# Growth of an avalanche just above breakdown

**Lecturer:** Here is the problem. A model multiplication region of the InP kind has width $W=$ 1 μm and a uniform, fixed field. Electrons and holes share one averaged ionisation coefficient, assumed to be $a=$ 1.02 × 10⁴ cm⁻¹, and one speed, assumed to be $v=$ 10⁷ cm/s. No carriers enter from outside, and none recombine inside.

1. Show that the region is just above breakdown.
2. Derive the rate $g$ at which the mean carrier number grows as $e^{gt}$, to first order above breakdown, and evaluate it.
3. Find the time in which the mean number grows by a factor of 10⁶.
4. Compare the first-order rate with the full solution of the same model.

**Student:** Part 1 already bothers me. A carrier born in the middle doesn't cross the whole width. Why should $aW$ decide anything?

**Lecturer:** Follow the pair, not the carrier. Let electrons move towards $+x$ and holes towards $-x$, with the region at $0<x<W$. A pair born at $x$ sends its electron over a path $W-x$ and its hole over a path $x$. What is the total?

**Student:** $W$, wherever the pair is born.

**Lecturer:** And $a$ is the mean number of ionisations per unit path, so each pair leaves $aW$ new pairs on average. Breakdown is $aW=1$. Here

$aW=$ (1.02 × 10⁴ cm⁻¹)(1.00 × 10⁻⁴ cm) $=$ 1.02,

which exceeds 1 by 0.0200. That settles part 1.

## The student's estimate

**Student:** Then part 2 is quick. Let $N$ be the mean number of carriers, electrons plus holes. Each ionises at rate $av$ and adds two carriers. Electrons leave at $x=W$, holes at $x=0$. With $n$ and $p$ the mean numbers per unit length,

$$\frac{dN}{dt}=2avN-v\,[\,n(W)+p(0)\,].$$

I take $n+p$ as uniform. No electrons enter at $x=0$ and no holes at $x=W$, so $n(W)=p(0)=N/W$. That gives $g=2(aW-1)v/W$.

**Lecturer:** Your balance is right. The uniform profile is an extra assumption, so let us test it. The local balances are

$$\frac{\partial n}{\partial t}+v\frac{\partial n}{\partial x}=av(n+p),\qquad
\frac{\partial p}{\partial t}-v\frac{\partial p}{\partial x}=av(n+p),$$

with $n(0,t)=0$ and $p(W,t)=0$. Try a pattern that keeps its shape while it grows:

$$n=A\,e^{gt}\sin kx,\qquad p=A\,e^{gt}\sin k(W-x).$$

**Student:** You pulled that out of a hat.

**Lecturer:** Substitution will judge it. Both boundary conditions hold. Write $\theta=kW$ and divide the electron equation by $vAe^{gt}$:

$$k\cos kx+\frac{g}{v}\sin kx=a\,[\sin kx+\sin\theta\cos kx-\cos\theta\sin kx].$$

Match the coefficients of $\cos kx$ and $\sin kx$:

$$k=a\sin\theta,\qquad \frac{g}{v}=a(1-\cos\theta).$$

The hole equation is the mirror image under $x\to W-x$ and gives the same two conditions. In terms of $\theta$,

$$aW=\frac{\theta}{\sin\theta},\qquad \frac{gW}{v}=\theta\,\frac{1-\cos\theta}{\sin\theta}=\theta\tan\frac{\theta}{2},\qquad 0<\theta<\pi.$$

**Student:** Could one value of $aW$ give several $\theta$ in that range?

**Lecturer:** No. The slope of $\theta/\sin\theta$ has the sign of $\sin\theta-\theta\cos\theta$. That expression is zero at $\theta=0$ and has derivative $\theta\sin\theta>0$. So $\theta/\sin\theta$ rises steadily from 1 without bound, and each $aW>1$ has one $\theta$.

## The first-order rate

**Lecturer:** Just above breakdown $\theta$ is small. To leading order,

$$aW-1=\frac{\theta^2}{6},\qquad \frac{gW}{v}=\frac{\theta^2}{2}.$$

Eliminate $\theta^2$:

$$\boxed{g=\frac{3(aW-1)\,v}{W}}$$

**Student:** Three, where I had two. But at breakdown the pattern becomes $n\propto x$ and $p\propto W-x$, and that sum *is* uniform. Why am I wrong?

**Lecturer:** Because your gain and loss cancel at breakdown, a first-order change in the profile enters $g$ at the same order as the first-order change in $a$. The growing pattern has

$$n+p\propto\cos k\!\left(x-\tfrac{W}{2}\right),$$

which is highest in the middle and lowest at the exits. Integrating it gives

$$\frac{n(W)\,W}{N}=\frac{\theta}{2}\cot\frac{\theta}{2}\approx1-\frac{\theta^2}{12}=1-\frac{aW-1}{2}.$$

Put that into your own balance, with $p(0)=n(W)$.

**Student:** 
$$\frac{gW}{v}=2aW-2\left[1-\frac{aW-1}{2}\right]=3(aW-1).$$
So fewer carriers stand at the exits than I assumed, and the reduced loss supplies the missing unit.

## Does the start matter?

**Student:** One more objection. You chose the pattern. A real start need not look like it.

**Lecturer:** Then weigh the carriers. For any densities that obey the balances, define

$$M(t)=\int_0^W\left[\,n\sin k(W-x)+p\sin kx\,\right]dx.$$

Differentiate, insert the balances and integrate by parts. The boundary terms vanish, since at each end either the density or its weight is zero. The weights satisfy the pattern's own equations, with the roles of electrons and holes exchanged, and what remains is

$$\frac{dM}{dt}=gM.$$

The weights lie between 0 and 1, so $N\ge M(0)\,e^{gt}$.

**Student:** That is a floor. What stops $N$ from growing faster?

**Lecturer:** Suppose the starting densities lie below some multiple of the pattern. The difference is then a non-negative start. The balances are linear and their sources never turn non-negative densities negative, so the difference stays non-negative. $N$ is held between two multiples of $e^{gt}$.

## The numbers

**Student:** Part 2, then. The transit time is $W/v=$ 10 ps, and

$g=3\times$ 0.0200 $\times$ (10⁷ cm/s) / (1.00 × 10⁻⁴ cm) $=$ 6.00 × 10⁹ s⁻¹.

The number grows by a factor $e$ in $1/g=$ 167 ps. My estimate would have given 4.00 × 10⁹ s⁻¹.

**Lecturer:** And part 3, for an avalanche that starts in the growing pattern?

**Student:** From $e^{gt}=$ 10⁶,

$t=\ln($10⁶$)/g=$ 13.8 / (6.00 × 10⁹ s⁻¹) $=$ 2.30 ns.

But I still don't trust "first order" until I see the full value.

**Lecturer:** That is part 4. Solve $\theta/\sin\theta=$ 1.02 for $\theta$.

**Student:** The root is $\theta=$ 0.3440. Then

$g=(v/W)\,\theta\tan(\theta/2)=$ 5.976 × 10⁹ s⁻¹,

against 6.000 × 10⁹ s⁻¹ from the first-order formula. The formula is high by 0.40 percent.

The plot below shows $g$ against $a$ for all three results, with $W=$ 1 μm and $v=$ 10⁷ cm/s held fixed. Near breakdown the first-order line follows the full solution, and farther above it the line runs increasingly too high. My uniform-profile estimate lies below the full solution over the whole range shown.

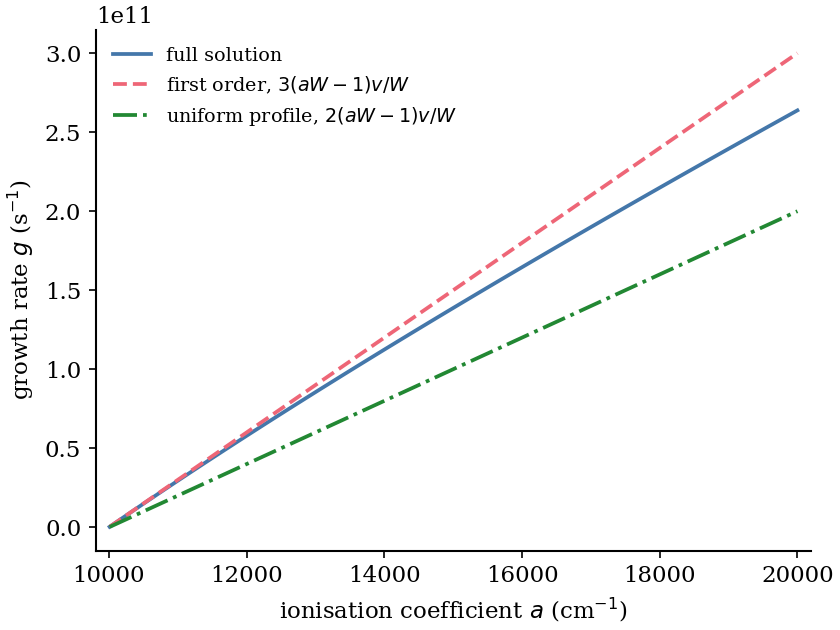

**Lecturer:** Summarise.

| Quantity | Value in this model |
|---|---|
| Excess over breakdown, $aW-1$ | 0.0200 |
| First-order rate $g$ | 6.00 × 10⁹ s⁻¹ |
| Time for a factor $e$ | 167 ps |
| Time for a factor of 10⁶ | 2.30 ns |
| Rate from the full solution | 5.976 × 10⁹ s⁻¹ |

**Student:** And these belong to the model with its assumed $a$ and $v$, at a field that the growing charge leaves unchanged.